\section*{Capacitance and aspect ratio of pillar, trench and cylinder capacitors}

\textbf{Student.} A memory cell must store a charge $C_sV$ at a voltage $V$, so its capacitance $C_s$ is prescribed. I would take the side area of a pillar, multiply by the permittivity, divide by the film thickness and read off the height. Why should a logarithm appear?

\textbf{Lecturer.} Because the field varies across a curved film. Let me state the premises. The electrodes are perfect conductors with circular, coaxial surfaces. The film between them has uniform thickness $t$ and a uniform, isotropic, field-independent relative permittivity $k$, and it holds no free charge. By $C$ I mean the capacitance of a length $h$ of side wall, with the field taken as that of an infinitely long coaxial structure.

Let the facing surfaces have radii $a<b$, and let the inner one carry charge $Q$ on the length $h$. By symmetry the field is radial and depends on the distance $\rho$ from the axis alone. Gauss's law on a cylinder of radius $\rho$ gives
\begin{equation}
2\pi\rho h\,k\varepsilon_0E(\rho)=Q .
\end{equation}
The voltage is the integral of the field across the film:
\begin{equation}
V=\int_a^b E\,d\rho=\frac{Q}{2\pi k\varepsilon_0h}\int_a^b\frac{d\rho}{\rho}
=\frac{Q}{2\pi k\varepsilon_0h}\ln\frac ba .
\end{equation}
Dividing $Q$ by $V$,
\begin{equation}
C=\frac{2\pi k\varepsilon_0h}{\ln(b/a)} .
\label{coax}
\end{equation}

\textbf{Student.} Then a pillar and a trench of the same diameter have the same capacitance. Both are coaxial.

\textbf{Lecturer.} They differ in the side on which the film lies. Let $d=2r$ be the diameter of the storage-electrode surface that carries the film. On a pillar the film lies outside, so $a=r$ and $b=r+t$. In a trench the storage electrode lines the hole and the film lies inside it, so $a=r-t$ and $b=r$, which requires $t<r$. Equation~\eqref{coax} becomes
\begin{equation}
C_{\rm p}=\frac{2\pi k\varepsilon_0h}{\ln(1+t/r)},\qquad
C_{\rm t}=\frac{2\pi k\varepsilon_0h}{-\ln(1-t/r)} .
\label{pt}
\end{equation}

\textbf{Student.} And my flat-plate estimate?

\textbf{Lecturer.} It is the thin-film limit of both. To see this, define for $x>-1$
\begin{equation}
g(x)=\int_0^1\frac{du}{1+xu}=\frac{\ln(1+x)}{x},\qquad g(0)=1 .
\label{g}
\end{equation}
For every $u$ in $(0,1]$ the integrand falls as $x$ rises, so $g$ is a decreasing function. For $x>0$ the integrand lies between $1/(1+x)$ and $1$, hence
\begin{equation}
\frac1{1+x}<g(x)<1\qquad(x>0),
\label{bound}
\end{equation}
and in the same way $1<g(-x)<1/(1-x)$ for $0<x<1$. Both $g(x)$ and $g(-x)$ are therefore squeezed to 1 as $x\to0$. With $x=t/r=2t/d$, equation~\eqref{pt} reads
\begin{equation}
C_{\rm p}=\frac{C_{\rm flat}}{g(x)},\qquad
C_{\rm t}=\frac{C_{\rm flat}}{g(-x)},\qquad
C_{\rm flat}=\frac{\pi d h\,k\varepsilon_0}{t} .
\label{flat}
\end{equation}
Your estimate is $C_{\rm flat}$. It is too low for the pillar and too high for the trench.

\textbf{Student.} You have ignored the top of the pillar. The film and the plate cover that too.

\textbf{Lecturer.} Then let us find the sign of the omission. Suppose the plate surrounds the side wall over the full height $h$ and also covers the top. At fixed voltage the field energy is $C_{\rm tot}V^2/2$, where $C_{\rm tot}$ is the capacitance of the whole structure. At each height and each angle the potential $\phi$ changes by $V$ between $\rho=r$ and $\rho=r+t$. The Cauchy--Schwarz inequality then gives
\begin{equation}
V^2=\left(\int_r^{r+t}\frac{\partial\phi}{\partial\rho}\,d\rho\right)^2
\le\int_r^{r+t}\rho\left(\frac{\partial\phi}{\partial\rho}\right)^2d\rho\;
\int_r^{r+t}\frac{d\rho}{\rho} .
\end{equation}
The last integral is $\ln(1+t/r)$. Divide by it, multiply by $k\varepsilon_0/2$, and integrate over the angle and the height. The radial part of the field beside the wall thus has an energy of at least $C_{\rm p}V^2/2$. The other field components and the regions beyond the side wall add energy that is not negative, so
\begin{equation}
C_{\rm tot}\ge C_{\rm p} .
\end{equation}
A height that gives $C_{\rm p}=C_s$ is therefore sufficient for the complete pillar.

\textbf{Student.} Good. Now the aspect ratio. People quote an equivalent oxide thickness instead of $t$ and $k$. May I?

\textbf{Lecturer.} You may, if you keep track of what it encodes. The equivalent oxide thickness is the thickness of a reference oxide that has the same capacitance per area between flat plates. The definition assigns this oxide a relative permittivity $k_{\rm ref}=3.9$, so that
\begin{equation}
\frac{k_{\rm ref}}{\mathrm{EOT}}=\frac kt,\qquad
C_{\rm flat}=\frac{\pi d h\,k_{\rm ref}\varepsilon_0}{\mathrm{EOT}} .
\label{eot}
\end{equation}
Let the aspect ratio be $A=h/d$, with $d$ the diameter defined above. Setting $C_{\rm flat}=C_s$ and solving for $h/d$ gives the thin-film result
\begin{equation}
A_{\rm flat}=\frac{C_s\,\mathrm{EOT}}{\pi k_{\rm ref}\varepsilon_0d^2} .
\label{aflat}
\end{equation}
Setting $C_{\rm p}=C_s$ or $C_{\rm t}=C_s$ in equation~\eqref{flat} gives
\begin{equation}
A_{\rm p}=A_{\rm flat}\,g(2t/d)=\frac{C_s\ln(1+2t/d)}{2\pi k\varepsilon_0d},\qquad
A_{\rm t}=A_{\rm flat}\,g(-2t/d) .
\label{ap}
\end{equation}

\textbf{Student.} So if I halve the diameter, the aspect ratio quadruples. That is the $d^{-2}$ in equation~\eqref{aflat}.

\textbf{Lecturer.} For a pillar with fixed $t$, $k$ and $C_s$ it rises by less. Take the logarithmic derivative of $A_{\rm p}$. Since $x=2t/d$, we have $dx/d\ln d=-x$, and
\begin{equation}
\frac{d\ln A_{\rm p}}{d\ln d}=-1-\frac{x}{(1+x)\ln(1+x)} .
\label{slope}
\end{equation}
The lower bound in~\eqref{bound} says $\ln(1+x)>x/(1+x)$, so the last fraction lies between 0 and 1. The slope lies between $-2$ and $-1$. Integrating it over a halving of $d$ shows that $A_{\rm p}$ grows by a factor between 2 and 4.

\textbf{Student.} Here is another objection. Equation~\eqref{ap} contains $t$ as well as EOT, and $g$ decreases. I could take a thicker film with a proportionally larger $k$, keep the EOT, and get a shorter pillar.

\textbf{Lecturer.} At fixed $d$, yes. But the film takes up room between the pillars, so we need the layout before we can judge.

In the honeycomb layout each capacitor sits at the centre of a regular hexagonal cell, and its six nearest neighbours are at the distance $p$, the pitch. Walk along the line joining two neighbouring centres. You cross a radius $r$, a film $t$, the plate, another film $t$ and another radius $r$. If the plate needs at least a thickness $s$ between the two films, then
\begin{equation}
p\ge d+2t+s .
\label{pitch}
\end{equation}

\textbf{Student.} Shouldn't the plate count twice, once for each pillar?

\textbf{Lecturer.} The two pillars share it. The length $s$ is the whole conductor between the two films, so it enters once, while each pillar brings its own film.

The cell area follows from the hexagon. It consists of six triangles with height $p/2$ and base $p/\sqrt3$, so
\begin{equation}
S=6\cdot\frac12\cdot\frac p2\cdot\frac p{\sqrt3}=\frac{\sqrt3}{2}\,p^2 .
\label{area}
\end{equation}

Now return to your thicker film. Hold $p$, $s$ and EOT fixed, and write $L=p-s$. By~\eqref{slope}, $A_{\rm p}$ falls as $d$ grows at given $t$ and $k$, so the lowest aspect ratio has the largest diameter that fits, $d=L-2t$. With $\tau=2t/L$ we have $d=(1-\tau)L$ and $1+2t/d=1/(1-\tau)$. Replacing $k$ by $k_{\rm ref}t/\mathrm{EOT}$ in~\eqref{ap} gives
\begin{equation}
A_{\rm p}=\frac{C_s\,\mathrm{EOT}}{\pi k_{\rm ref}\varepsilon_0L^2}\;
\frac{g(-\tau)}{1-\tau} .
\label{fixedpitch}
\end{equation}
Both $g(-\tau)$ and $1/(1-\tau)$ increase with $\tau$. At fixed pitch and fixed EOT, the thicker film demands a higher aspect ratio.

\textbf{Student.} So the conclusion reverses because the pillar has to shrink.

\textbf{Lecturer.} Yes. The gain from curvature is smaller than the loss from the diameter.

\textbf{Student.} Then I will use both sides. Make the storage electrode a hollow cylinder, coat it inside and out, and the height is halved.

\textbf{Lecturer.} Let us calculate before we halve anything. The tube has outer radius $r$, wall thickness $w$ and inner radius $q=r-w$. Films of the same $t$ and $k$ cover both faces. The outer plate and the plate core inside the tube are connected, so both films have the same voltage across them and the charges on the two faces add. The outer face is a pillar of radius $r$ and the inner face is a trench of radius $q$:
\begin{equation}
C_{\rm c}=2\pi k\varepsilon_0h\left[\frac1{\ln(1+t/r)}+\frac1{-\ln(1-t/q)}\right] .
\label{cyl}
\end{equation}
A plate core of positive radius requires $w+t<r$. Let $\beta$ be the ratio of the inner term to the outer one. By the definition~\eqref{g},
\begin{equation}
\beta=\frac{\ln(1+t/r)}{-\ln(1-t/q)}=\frac qr\,\frac{g(t/r)}{g(-t/q)} .
\label{beta}
\end{equation}
At equal $C_s$ and equal outer diameter, the heights are in inverse proportion to the capacitances per length, so
\begin{equation}
A_{\rm c}=\frac{A_{\rm p}}{1+\beta} .
\label{ac}
\end{equation}
In~\eqref{beta} the factor $q/r$ is below 1, $g(t/r)$ is below 1 and $g(-t/q)$ is above 1. Hence $0<\beta<1$, and
\begin{equation}
\tfrac12A_{\rm p}<A_{\rm c}<A_{\rm p} .
\end{equation}

\textbf{Student.} So I never reach one half?

\textbf{Lecturer.} You approach it as a limit. For $t\to0$ both values of $g$ tend to 1 and $\beta\to q/r=1-w/r$. If the wall is thin as well, $w/r\to0$, then $\beta\to1$ and the height tends to half that of the pillar. Halving thus belongs to a film and a wall that are both thin compared with the radius.

\textbf{Student.} Does the cylinder need a larger pitch?

\textbf{Lecturer.} Its outside is the same as that of the pillar, so condition~\eqref{pitch} is unchanged. The price is the inner condition $w+t<r$. For a trench the film lies within the hole, and the pitch must accommodate $d$ plus all the material between neighbouring film-carrying surfaces.

\textbf{Student.} Let me have numbers. A pillar of diameter $d=20$~nm, a ZrO$_2$ film of $t=5$~nm, honeycomb layout.

\textbf{Lecturer.} We need four more parameters, and I assume all of them: a film permittivity $k=40$, a required capacitance $C_s=8$~fF, a plate thickness $s=4$~nm between neighbouring films, and, for the hollow version, a wall $w=2$~nm. The results belong to this model cell.

The film is not thin compared with the radius, since $x=2t/d=0.500$. Its equivalent oxide thickness is $\mathrm{EOT}=k_{\rm ref}t/k=0.487$~nm. Equation~\eqref{aflat} gives $A_{\rm flat}=89.9$. The curvature factor is $g(x)=0.811$, so the pillar needs
\begin{equation}
A_{\rm p}=72.9,\qquad h=A_{\rm p}d=1458\ \mathrm{nm} .
\end{equation}

\textbf{Student.} So my flat-plate estimate overstated the aspect ratio by 23.3\,\%. And the hollow cylinder?

\textbf{Lecturer.} The inner radius is $q=8.00$~nm, and the plate core has a radius $q-t=3.00$~nm, so the structure fits. Equation~\eqref{beta} gives $\beta=0.413$, and
\begin{equation}
A_{\rm c}=\frac{A_{\rm p}}{1+\beta}=51.6 .
\end{equation}
This is 0.708 of the pillar's value, not one half. A trench with the same $d$ and the same film would need $A_{\rm t}=125$.

The plot below shows the required aspect ratios against the diameter $d$, with $t=5$~nm, $k=40$, $C_s=8$~fF and $w=2$~nm held fixed. The flat-plate estimate runs between the trench and the pillar, and these three curves draw together as the diameter grows. The two-sided cylinder needs the lowest aspect ratio throughout.

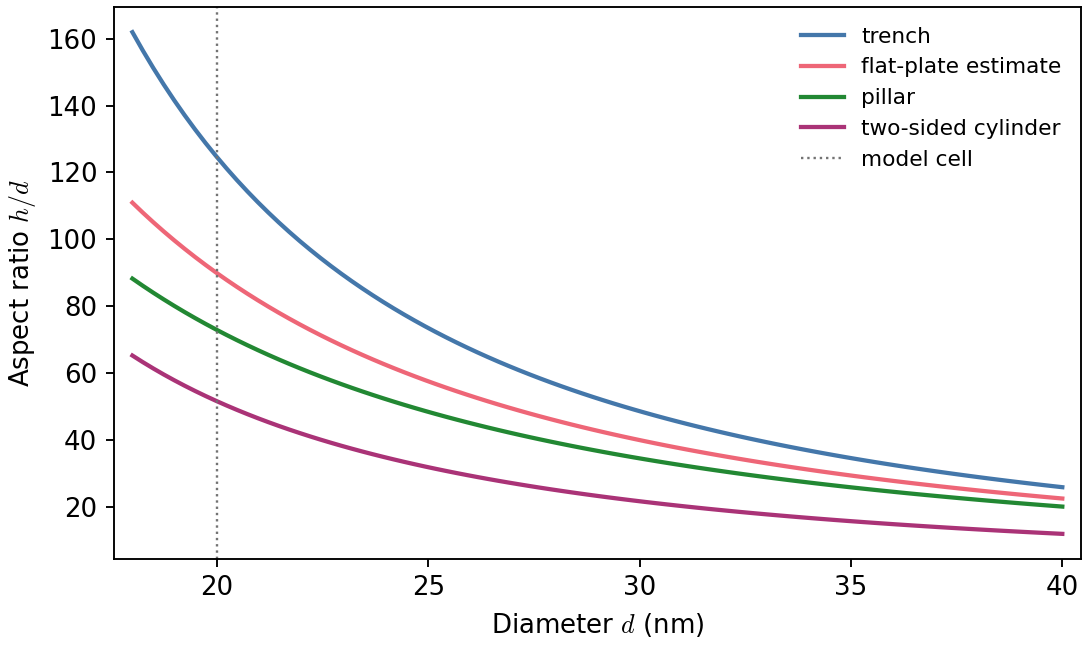

\textbf{Student.} And the layout?

\textbf{Lecturer.} Condition~\eqref{pitch} sets the smallest pitch at $p=d+2t+s=34.0$~nm for the pillar and for the cylinder. By~\eqref{area} each cell then occupies $S=1001$~nm$^2$. In this model cell the pillar meets the required capacitance at an aspect ratio of 72.9, and the two-sided cylinder meets it at 51.6 on the same area.